Question: At what coverage does the dipole shift from La peak once the dipoles depolarise each other?

I am modelling a gate stack with La dipoles at the interface between a lower oxide and a high-permittivity oxide. Without interaction, N dipoles per area with normal moment p₀ give a potential step N p₀/ε₀, which grows without limit. With mutual depolarisation I have seen the form

Δ = N p₀ / [ε₀ (1 + c N^(3/2))].

Where does the power 3/2 come from, what is c, and at which N is the step largest? How large is each moment there? I would like to put in a polarisability volume of 3 Å³ per dipole.

Answer

The step is largest at c N^(3/2) = 2. Each moment has then fallen to p₀/3, and the step is N p₀/(3ε₀). Here c is the polarisability volume times a pure number S, which is a lattice sum. The derivation follows, with a check that the maximum belongs to a stable state of the layer.

PREMISES AND CONVENTIONS

(a) The dipoles sit on an infinite square lattice in the plane z = 0, with z pointing towards the gate. The density is N per area, so the spacing is a = N^(−1/2). When N changes, the lattice stays square and its spacing changes.

(b) Each dipole has a moment p along z, positive towards the gate. It responds linearly to the local field E, the z component of the field that all other dipoles produce at its site:

p = p₀ + αE, with α = 4πε₀v.

Here p₀ > 0 is the moment of an isolated dipole and v > 0 is its polarisability volume for fields along z. Both are independent of N. The dipoles have no moment and no response in the plane; section 7 shows why this premise matters.

(c) The dipoles are treated as points, and their fields are those in vacuum. The two oxides act through the values of p₀ and v and contain no further polarisable matter in the model.

(d) There is no applied field and no free charge at the interface, and the electrodes are so far away that their image fields are left out.

1. THE LOCAL FIELD

A point dipole p along z at the origin has the potential

φ = p z / [4πε₀ (r² + z²)^(3/2)],

where r is the distance measured in the plane. Its field along z is −∂φ/∂z. At z = 0 the derivative acting on the factor z is the one that survives, so

E_z = −p / (4πε₀ r³).

The minus sign is the origin of depolarisation: parallel dipoles standing side by side oppose each other.

By translation symmetry we look for a state in which all moments are equal. The neighbours of a given site lie at r = a √(m² + n²), where m and n are integers that are not both zero. Summing their fields gives

E = −p S / (4πε₀ a³) = −p S N^(3/2) / (4πε₀),

S = Σ′ (m² + n²)^(−3/2).

The prime means that m = n = 0 is left out. The sum converges, because the number of sites in a ring of radius r grows as r while each term falls as r^(−3). The power 3/2 is now explained: the dipole field varies as a^(−3), and a = N^(−1/2).

2. THE VALUE OF S

Group the lattice points by k = m² + n². Jacobi's two-square theorem says that the number of integer pairs with a given k ≥ 1 is 4 Σ χ(d), summed over the divisors d of k. Here χ(d) is 0 for even d, +1 for d = 1, 5, 9, … and −1 for d = 3, 7, 11, …

Write k = d e. Since all the series converge absolutely at the exponent 3/2, the sum over k splits into independent sums over d and e:

S = 4 [Σ_e e^(−3/2)] [Σ_d χ(d) d^(−3/2)] = 4 ζ(3/2) β(3/2),

where ζ is the Riemann zeta function and

β(3/2) = 1 − 3^(−3/2) + 5^(−3/2) − …

To evaluate β(3/2), use b^(−3/2) = (2/√π) ∫₀^∞ √t e^(−bt) dt for b = 1, 3, 5, … The alternating geometric series e^(−t) − e^(−3t) + e^(−5t) − … equals 1/(2 cosh t), hence

β(3/2) = (1/√π) ∫₀^∞ √t / cosh t dt = 0.86450.

This gives S = 9.0336.

3. THE SELF-CONSISTENT MOMENT

Insert the local field into the response law of premise (b). The factor 4πε₀ cancels:

p = p₀ − v S N^(3/2) p.

Define

c = S v and x = c N^(3/2).

Since v is a volume and N^(3/2) is an inverse volume, x is a pure number. Solving for p,

p = p₀ / (1 + x).

The denominator is positive, so p keeps the sign of p₀ and is smaller than p₀ at any N > 0.

4. THE POTENTIAL STEP

Average the electrostatics over the plane. The averaged polarisation is P(z) = N p δ(z). With no free charge, the averaged normal displacement ε₀E_av + P is the same at every z. With no applied field it is zero far away, so it is zero everywhere:

E_av(z) = −N p δ(z)/ε₀.

The potential on the gate side minus that on the other side is

Δ = −∫ E_av dz = N p/ε₀.

Inserting the moment from section 3 gives the form in the question:

Δ(N) = N p₀ / [ε₀ (1 + c N^(3/2))].

At flat band the oxides carry no field apart from this step. With all other contributions held fixed, the gate potential at flat band therefore changes by +Δ.

5. THE MAXIMUM

Differentiate Δ with respect to N. Since dx/dN = 3x/(2N),

dΔ/dN = (p₀/ε₀) [(1 + x) − N · 3x/(2N)] / (1 + x)²
      = (p₀/ε₀) (1 − x/2) / (1 + x)².

The denominator is positive, so the sign is that of 1 − x/2. The step rises for x < 2 and falls for x > 2. As x increases steadily with N, there is one maximum, and it lies at

x = c N*^(3/2) = 2.

Solving for the density and the spacing,

N* = [2/(S v)]^(2/3),  a* = (S v/2)^(1/3).

At this density 1 + x = 3, and therefore

p* = p₀/3,

Δ* = N* p₀/(3ε₀) = (p₀/(3ε₀)) [2/(S v)]^(2/3).

The position of the maximum depends on v and the lattice type but not on p₀. The permanent moment sets the height of the curve alone. Doubling v lowers both N* and Δ* by the factor 2^(2/3).

In balance form, the relative gain in the number of dipoles is dN/N, and the relative loss of moment is dx/(1 + x) = (3/2) [x/(1 + x)] dN/N. The two are equal when x/(1 + x) = 2/3, which is again x = 2.

The shape of the curve follows from the scaled density u = N/N*. Then x = 2u^(3/2), and

Δ/Δ* = 3u / (1 + 2u^(3/2)).

Its first derivative vanishes at u = 1, and its second derivative there is −1/2. Near the maximum, to second order,

Δ/Δ* ≈ 1 − (u − 1)²/4.

From the full expression, half the optimum density gives Δ/Δ* = 0.879, and 5/4 of the optimum density gives 0.988.

6. IS THE UNIFORM STATE STABLE AT THE MAXIMUM?

The calculation so far assumed equal moments. Neighbouring dipoles oppose each other, so an alternating pattern could lower the energy. To test this, write the energy for arbitrary normal moments p_i:

U = Σ_i (p_i − p₀)²/(2α) + (1/(8πε₀)) Σ_(i≠j) p_i p_j / r_ij³.

The first term is the cost of changing the moments, and the second is their interaction, with each pair counted twice and halved. Setting ∂U/∂p_i = 0 returns p_i = p₀ + αE_i, so this energy belongs to the response law used above.

U is quadratic, and by translation symmetry plane waves diagonalise its second-derivative matrix. A deviation varying as cos(q₁m + q₂n) has the eigenvalue

λ = (1/α) [1 + x T(q₁, q₂)/S],

T(q₁, q₂) = Σ′ cos(q₁m + q₂n) (m² + n²)^(−3/2).

The uniform state is a stable minimum when every λ is positive, so we need the lowest value of T. Use the integral for b^(−3/2) from section 2 again, now with b = m² + n²:

T = (2/√π) ∫₀^∞ √t [θ(q₁) θ(q₂) − 1] dt,

θ(q) = Σ_m w^(m²) cos(qm), with w = e^(−t) and m running over all integers.

The cosine of the sum has become a product of cosines because the sine parts are odd and cancel. The −1 removes the term m = n = 0. Jacobi's triple product, valid for 0 < w < 1, reads

θ(q) = Π_(n≥1) (1 − w^(2n)) (1 + 2w^(2n−1) cos q + w^(4n−2)).

Each factor is positive and is smallest at cos q = −1. Hence θ(q₁)θ(q₂) is smallest at q₁ = q₂ = π for every t, and so is T. The softest deviation is the checkerboard.

Its sum follows without new integrals. The sites with m + n even form a square lattice with spacing √2 a, so they contribute S/2^(3/2). The checkerboard sum counts them with a plus sign and the rest with a minus sign:

T(π, π) = 2 · S/2^(3/2) − S = −(1 − 1/√2) S.

The lowest eigenvalue is therefore

λ_min = (1/α) [1 − x (1 − 1/√2)].

It is positive for x < 1/(1 − 1/√2) = 2 + √2. At x = 2 it equals (√2 − 1)/α, which is positive. The maximum thus lies inside the stable range.

Denser packing reduces the step throughout 2 < x < 2 + √2. Beyond that range the uniform solution is no longer an energy minimum, and the formula for Δ no longer describes a stable layer of this model.

7. WHY THE RESPONSE MUST BE NORMAL TO THE PLANE

Suppose instead that the same v also applied to fields in the plane. Give the dipoles small extra moments along x̂, the lattice direction counted by m, with a sign that alternates from row to row: (−1)ⁿ s at the site (m, n). The field of the other dipoles along x̂ at a site of the row n = 0 is

E_x = s Q N^(3/2)/(4πε₀),

Q = Σ′ (−1)ⁿ (2m² − n²)/(m² + n²)^(5/2).

The row n = 0 contributes 4ζ(3). In every other row, Poisson's summation formula turns the sum over m into −16π² Σ_(k≥1) k² K₀(2πk|n|), where K₀ is the modified Bessel function. Hence

Q = 4ζ(3) − 32π² Σ_(n≥1) (−1)ⁿ Σ_(k≥1) k² K₀(2πkn) = 5.10.

Since Q is positive, the field supports the moments that cause it. The energy per dipole of the deviation is (s²/(2α)) (1 − xQ/S), which is negative for x > S/Q = 1.77. This bound lies below 2, so with an isotropic v the uniform normal state would be unstable before the normal step peaks. Premise (b) removes this deviation, so v in the result has to be read as the polarisability volume along the normal.

8. NUMERICAL ILLUSTRATION: A MODEL LAYER OF La DIPOLES

Take v = 3 Å³ along the normal, as in the question. Two more parameters are assumed for the model: an isolated moment p₀ = 0.3 D, and a density of available interface sites N_s = 7 × 10¹⁴ cm⁻². Coverage means N/N_s, with at most one dipole per site.

The depolarisation constant is

c = S v = 27.1 Å³.

The condition c N^(3/2) = 2 then gives

N* = 1.76 × 10¹⁵ cm⁻²,  a* = 2.38 Å.

At that density each moment is p₀/3 = 0.100 D, and the step is

Δ* = N* p₀/(3ε₀) = 0.663 V.

Without depolarisation the same density would give three times as much, 1.99 V. The uniform state stays stable up to N = 2.51 × 10¹⁵ cm⁻².

The coverage at the maximum is N*/N_s = 2.51. This exceeds 1, so the assumed sites are full before the turning point is reached. At full coverage

x = c N_s^(3/2) = 0.502,

Δ(N_s) = N_s p₀/[ε₀ (1 + x)] = 0.527 V,

compared with N_s p₀/ε₀ = 0.791 V for dipoles that do not interact. In this model layer the step therefore rises all the way to full coverage, while depolarisation reduces it to the fraction 1/(1 + x) = 0.666 of its non-interacting value. For the peak to fall within the available coverage, the site density would have to be at least N*.

The step climbs steeply at low density and flattens into a broad maximum at N*, well to the right of full coverage at N_s. The curve is Δ(N) for v = 3 Å³ and p₀ = 0.3 D, drawn up to just below the density at which the uniform state loses its stability.

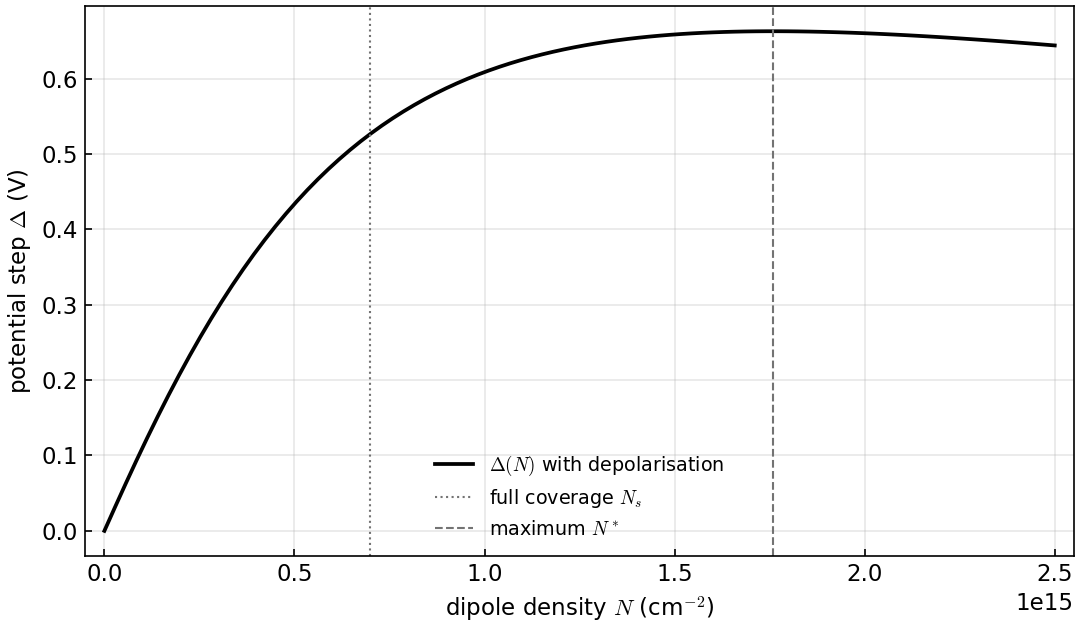

